QUESTION

How does a thermoelastic grating with a 10 µm period decay on bulk copper?

A short light pulse heats the surface of a thick copper block in stripes. The surface swells into a ripple, and I want the height of that ripple as a function of time, so that I can get the thermal diffusivity from it. My attempt below ends in a wrong decay law. What gives it away, which line is at fault, what is the correct law, and how large is the error for this grating?

Conventions: z points into the block and the surface is z = 0. The period is Λ, and q = 2π/Λ. The striped part of the temperature rise is T = θ(z,t) cos qx. The striped part of the outward surface height is h(t) cos qx. The diffusivity is D and the linear expansion coefficient is α. The uniform part of the heating adds a uniform height, which I leave out because the problem is linear.

MY ATTEMPT (WRONG)

Line 1. The pulse leaves its heat at the surface, θ(z,0) = A δ(z), with the integral of θ over the block equal to A. No heat leaves through the surface afterwards. Diffusion then gives

θ(z,t) = A exp(−q²Dt) exp[−z²/(4Dt)] / √(πDt).

Line 2. A slice of thickness dz expands freely, so it thickens by αθ cos qx dz.

Line 3. Adding up the slices gives

h(t) = α ∫₀^∞ θ dz = αA exp(−q²Dt).

Line 4. Hence h(t)/h(0+) = exp(−q²Dt). (Wrong.)

ANSWER

The correct law is

h(t)/h(0+) = erfc[q√(Dt)].

Your line 1 is right. Line 2 is the faulty one, and lines 3 and 4 inherit its error.

The premises for all that follows are these. The block is a uniform, isotropic, linearly elastic half-space with constant properties. Its surface is free of traction and passes no heat after the pulse. Elastic deformation does not act back on the temperature. Inertia is left out, so the stresses balance at each instant (quasistatic elasticity). Nothing varies along y and there is no displacement along y (plane strain). The striped fields vanish at great depth. The symbol h(0+) means the limit of the quasistatic height as t → 0 from above.

1. THE SYMPTOM: A FREE SURFACE THAT CARRIES SHEAR

Complete the displacement field that line 2 implies. Free expansion means normal strains αT along x and z, and no shear strain.

Integrate the strain along x. By symmetry u_x = 0 under a crest at x = 0, so

u_x = (α/q) θ(z,t) sin qx.

Integrate the strain along z, starting from zero displacement at great depth:

u_z = −α cos qx ∫_z^∞ θ(z′,t) dz′.

At z = 0 this gives your height, since the outward height is −u_z. Now compute the shear strain of this same field:

γ = ∂u_x/∂z + ∂u_z/∂x = α sin qx [ (1/q) ∂θ/∂z + q ∫_z^∞ θ dz′ ].

At the surface ∂θ/∂z = 0, because no heat passes through it. The integral there is A exp(−q²Dt). Therefore

γ(z=0) = αqA exp(−q²Dt) sin qx.

This is not zero. With shear modulus G it means a shear traction of amplitude GαqA exp(−q²Dt) on a surface that was declared free. It also contradicts line 2 itself, which assumed no shear.

To put a number on it, take a heat load A = 10 K µm. This A is the absorbed energy per area in the striped part, divided by the heat capacity per volume. With the copper constants of section 5, the spurious traction starts at an amplitude of 4.92 MPa, where the boundary condition demands zero.

2. THE FAULTY LINE

Line 2 treats each slice as if its neighbours were absent. In a continuous block, the total strain is the thermal strain plus an elastic strain, and the sum must derive from one displacement field.

The test for this is the compatibility identity, which follows from interchanging derivatives:

∂²ε_xx/∂z² + ∂²ε_zz/∂x² = ∂²γ/∂x∂z.

Insert the free strains ε_xx = ε_zz = αT and γ = 0. The right side vanishes. The left side is

α(∂²T/∂x² + ∂²T/∂z²) = (α/D) ∂T/∂t,

by the heat equation. So free expansion would fit together if the temperature were stationary. Here the temperature changes, and the free strains fit no displacement field at all. Elastic stress must make up the difference, and that stress changes the surface height.

3. THE MENDED DERIVATION: ELASTICITY

Let ν be Poisson's ratio and λ the first Lamé constant, λ = 2Gν/(1−2ν). The stress is

σ_ij = λ δ_ij ∇·u + 2G ε_ij − (3λ+2G) αT δ_ij,

where ε_ij is the total strain and ε_xz = γ/2.

Step 1: a field that carries the thermal expansion.

Set u = ∇φ with

∇²φ = mT, m = α(1+ν)/(1−ν).

Since (3λ+2G)α = (λ+2G)m, the stress becomes

σ_ij = 2G(∂_i∂_jφ − δ_ij ∇²φ).

Its divergence is zero, so the interior is in balance.

Write φ = f(z,t) cos qx. Then

f″ − q²f = mθ,

where primes are derivatives in z. Adding a multiple of exp(−qz) leaves this equation intact, so we may choose the decaying solution with f(0) = 0. Then σ_zz = 2Gq²f(0) cos qx = 0 at the surface.

We need f′(0). Multiply the equation by exp(−qz) and integrate over depth. Two integrations by parts turn the left side into −f′(0) − qf(0) = −f′(0). Hence

f′(0) = −mS, S(t) = ∫₀^∞ θ(z,t) exp(−qz) dz.

This is where the depth weight exp(−qz) enters. The surface values of this first field are

u_z = −mS cos qx,
σ_xz = −2Gq f′(0) sin qx = 2GqmS sin qx.

Step 2: remove the remaining shear traction.

Add a field without thermal strain:

u_x = mS [2(1−ν) − qz] exp(−qz) sin qx,
u_z = −mS [(1−2ν) + qz] exp(−qz) cos qx.

Check that it balances in the interior. Its divergence is

∇·u = 2(1−2ν) q mS exp(−qz) cos qx,

and the Laplacians of its components are

∇²u_x = 2q²mS exp(−qz) sin qx,
∇²u_z = 2q²mS exp(−qz) cos qx.

These satisfy (1−2ν)∇²u + ∇(∇·u) = 0, which is the balance equation without thermal strain.

At the surface its normal traction is

σ_zz = λ∇·u + 2G ∂u_z/∂z = (4ν − 4ν) GqmS cos qx = 0,

and its shear traction is

σ_xz = −2GqmS sin qx.

The sum of the two fields therefore leaves the surface free of traction.

Step 3: read off the height.

The two surface displacements add to

u_z(z=0) = −mS [1 + (1−2ν)] cos qx = −2(1−ν) mS cos qx.

With the definition of m, the outward height is

h(t) = 2(1+ν) α ∫₀^∞ θ(z,t) exp(−qz) dz.

Compare this with line 3. There are two differences: the factor 2(1+ν), and the weight exp(−qz). The factor cancels from the normalised decay. The weight does not.

This also shows why a better prefactor in line 2 would not be enough. If each slice were clamped sideways, zero normal stress would make it thicken by mT dz instead of αT dz. The sum would be mA exp(−q²Dt), with the same wrong time dependence.

4. THE MENDED DERIVATION: TIME DEPENDENCE

Insert your line 1 into S. The exponents combine into a square:

q²Dt + qz + z²/(4Dt) = [z/(2√(Dt)) + q√(Dt)]².

Let s = q√(Dt), and substitute y = z/(2√(Dt)) + s, so that dz = 2√(Dt) dy. Then

S(t) = A (2/√π) ∫_s^∞ exp(−y²) dy = A erfc(s).

So the height is

h(t) = 2(1+ν) αA erfc[q√(Dt)].

As t → 0+, erfc tends to 1 and h(0+) = 2(1+ν)αA. Dividing gives

h(t)/h(0+) = erfc[q√(Dt)].

It helps to split the result into two factors:

erfc(s) = exp(−s²) × [exp(s²) erfc(s)].

The first factor is the loss of striped heat by flow between the stripes. That is your exponential. The second factor is the average of exp(−qz) over the heat that remains. It falls because this heat moves deeper, where it lifts the surface ripple less. Your attempt kept the first factor and lost the second.

The ripple is not a copy of the surface temperature either. From line 1,

θ(0,t) = A exp(−s²)/√(πDt),

which grows without bound as t → 0+, while h stays finite. With w = qz, the ratio of the two is

q h(t) / [2(1+ν) α θ(0,t)] = ∫₀^∞ exp[−w − w²/(4s²)] dw.

This ratio rises with s and tends to 1 as s → ∞. At s = 1 it is 0.758. The height and the surface temperature thus become proportional at late times, but they do not share one decay curve from the start.

5. SIZE OF THE ERROR FOR THE COPPER GRATING

Material model. The compiled room-temperature constants of D. N. Blaschke are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. For these, 2C44/(C11−C12) = 3.21, whereas isotropy requires 1. I therefore model the block as a polycrystal with randomly oriented grains, treated as a uniform isotropic medium. Its bulk modulus is

B = (C11 + 2C12)/3.

For its shear modulus I take the Hill mean G = (G_V + G_R)/2, with

G_V = (C11 − C12 + 3C44)/5,
G_R = 5(C11−C12)C44 / [4C44 + 3(C11−C12)].

This gives G = 47.5 GPa, and

ν = (3B−2G)/(6B+2G) = 0.345.

The expansion coefficient is α = 16.5 ppm/K at 293 K (Kaye and Laby Online). For the diffusivity I use an assumed model value, D = 1.1 cm²/s. The times below rest on that assumption.

For Λ = 10 µm the time scale is

1/(q²D) = 23.0 ns.

Error in the shape. The remaining fraction of the initial ripple height is:

At 5 ns: correct 0.510, wrong 0.805.
At 20 ns: correct 0.188, wrong 0.420.
At 50 ns: correct 0.0372, wrong 0.114.

The gap exp(−s²) − erfc(s) has the derivative

2 exp(−s²) (1/√π − s).

It therefore rises from zero until s = 1/√π and then falls back towards zero. Hence the wrong law overstates the remaining fraction at every t > 0. The largest gap is 0.302 of the initial height, reached at

t = 1/(πq²D) = 7.33 ns.

Error in the diffusivity. This is the one that matters for your purpose. The correct ripple falls to half its initial height when erfc(s) = 1/2, which means s = 0.477. In this model that happens at

t½ = s²/(q²D) = 5.24 ns.

Your exponential would put the half-height at ln 2/(q²D) = 16.0 ns. If you read the correct half-time with the wrong law, you infer

D_wrong = ln 2/(q² t½) = 3.35 cm²/s

instead of the 1.1 cm²/s that went in. The inferred diffusivity is too high by the factor

ln 2/s² = 3.05.

This factor contains neither the period, nor the assumed D, nor any elastic constant. It follows from the two decay laws alone.

The correct curve crosses half height at 5.24 ns, well before the wrong exponential does at 16.0 ns. Both remaining fractions are plotted against time on a logarithmic axis, for Λ = 10 µm and the assumed D = 1.1 cm²/s. The correct ripple has already lost visible height while the exponential is still close to 1.

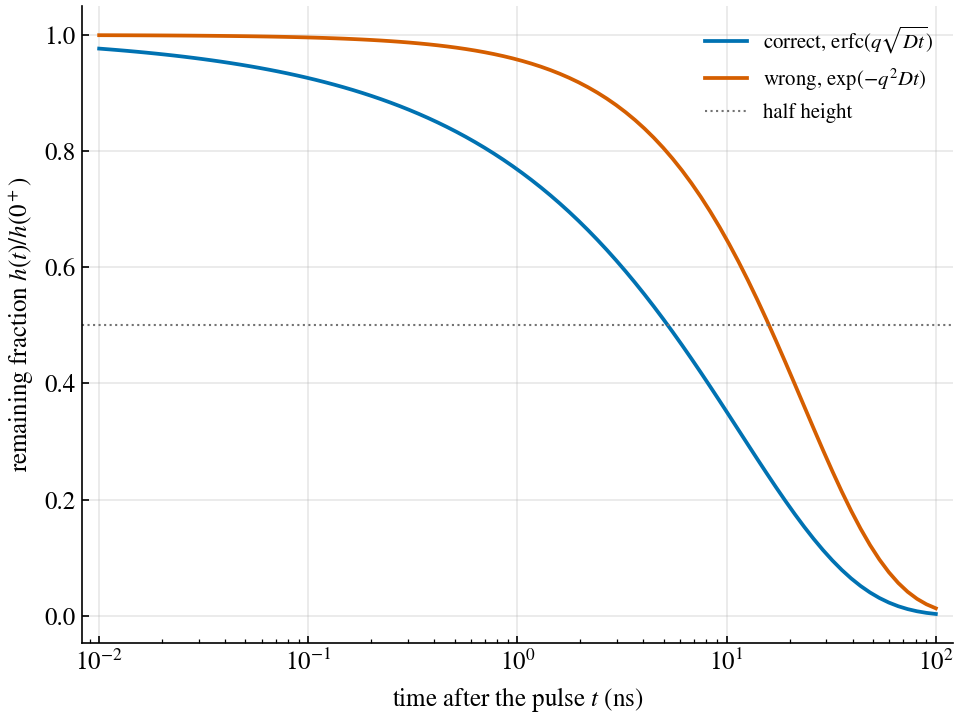

Error in the absolute height. At t = 0+ the attempt gives αA, while the correct height is 2(1+ν)αA. For the heat load A = 10 K µm these are 0.165 nm and 0.444 nm. The attempt starts too low by the factor 2(1+ν) = 2.69.

The sign of this error changes later. The ratio of the correct height to the wrong one is

2(1+ν) exp(s²) erfc(s) = 2(1+ν) (2/√π) ∫₀^∞ exp(−y² − 2sy) dy.

It falls steadily with s and tends to zero, so it passes through 1 once. For this model the crossing comes at 34.9 ns. Before that time the attempt gives too small a ripple, and after it too large a one.

To get the diffusivity, fit h(t) = h(0+) erfc[q√(Dt)] with h(0+) and D as free parameters. Under the premises above, α, ν and A enter through h(0+) alone, so D follows from the shape of the decay without them.